# Remark on the current beyond the onset of saturation

The authors conclude that, above a drain voltage of 0.615 V, the drain current of their transistor stays at its peak value. The figure establishes where saturation begins. It doesn't establish the constant current that is said to follow.

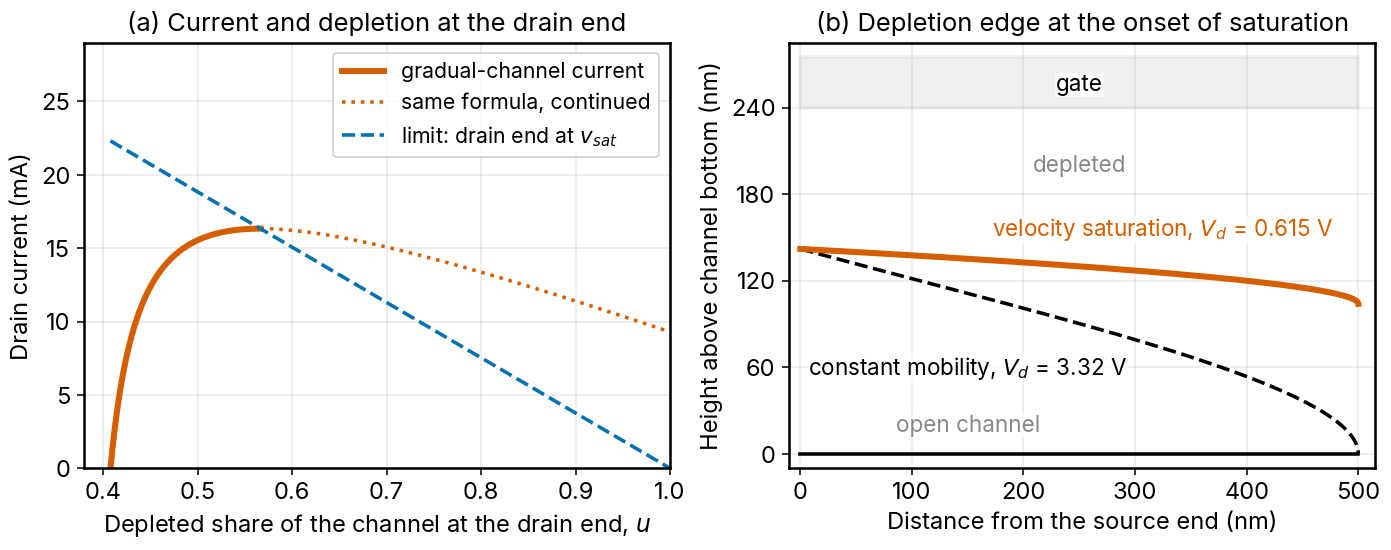

## What the crossing proves

The calculation is a gradual-channel model of a Schottky-gate transistor at zero gate voltage, with material values close to those of gallium arsenide and a drift velocity that levels off at $v_{sat}$. In panel (a), the peak of the orange curve lies on the blue dashed line. This is no coincidence, and the manuscript should say so. With $I$ the orange current, $I_{lim}$ the blue one and $u$ the depleted share at the drain end, the model gives

$$\frac{dI}{du}=\frac{2Zu}{1+Z(u^2-s^2)}\,\left(I_{lim}-I\right).$$

Here $s$ is the depleted share at the source end, and $Z=\mu V_p/(v_{sat}L)$ contains the low-field mobility $\mu$, the pinch-off voltage $V_p$ and the gate length $L$. The prefactor is positive, so the vertical gap between the curves sets the sign of the slope. Each added bit of drain voltage brings drive in proportion to the channel opening at the drain, and costs mobility in proportion to the current already flowing. Where the curves meet, the two effects cancel. The condition "maximum current" and the condition "drain end at $v_{sat}$" are therefore one condition.

The dotted branch can't supply the current at higher voltage. At $u=0.8$ it reads about 13.4 mA, while the blue line allows about 7.5 mA. Carriers at the drain end would have to move at roughly $1.8\,v_{sat}$, which the model's own velocity law forbids. Rejecting this branch is right, but rejecting a falling current doesn't prove a constant one.

Panel (b) shows why the model stops here. Follow the orange depletion edge to the drain: its last few nanometres turn steeply downward. In the velocity law used, $v_{sat}$ is reached only in the limit of infinite field, so the field along the channel diverges at that end. The gradual-channel approximation needs this field to vary slowly, and it fails at the very point from which the authors extrapolate.

## What the figure leaves open, and what is missing

Suppose the gradual-channel model still holds near the source above 0.615 V. Both depletion edges in panel (b) start at the same height, because in this model the gate and source voltages alone fix the opening there. If the point where carriers come close to $v_{sat}$ moves towards the source as the drain voltage grows, the gradual part of the channel becomes shorter and carries more current. As its length shrinks towards zero, the model current tends to what the source opening carries at $v_{sat}$. That is the left end of the blue line in panel (a), a little more than a third above the orange peak. So even the authors' own description of the source end leaves room for a rise.

Nor is that value a ceiling for the transistor itself. Panel (b) shows a gate only about twice as long as the channel is thick. At high drain voltage, the drain's field can therefore reach the source end and widen the opening there, which the gradual-channel model excludes. How far either effect goes depends on the two-dimensional potential, which neither panel contains.

To support the conclusion, I ask for:

1. **Drain current against drain voltage, continued well above 0.615 V**, from a two-dimensional solution of Poisson's equation together with carrier continuity, for the same geometry, doping and velocity law. The slope of this curve tests the claim directly.
2. **The carrier density and velocity along the channel, at several of these voltages.** The density would show whether the source opening widens. The position where the velocity passes a stated threshold (say, 95 % of $v_{sat}$) would show whether the gradual part shortens.
3. **A repeat with conduction below the channel allowed**, if the claim is meant for a real device. Such a parallel path could also raise the current.

Without these results, the text should claim only the onset of saturation within the gradual-channel model, and present the constant current as an assumption.

Run time: the calculation behind this needed 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
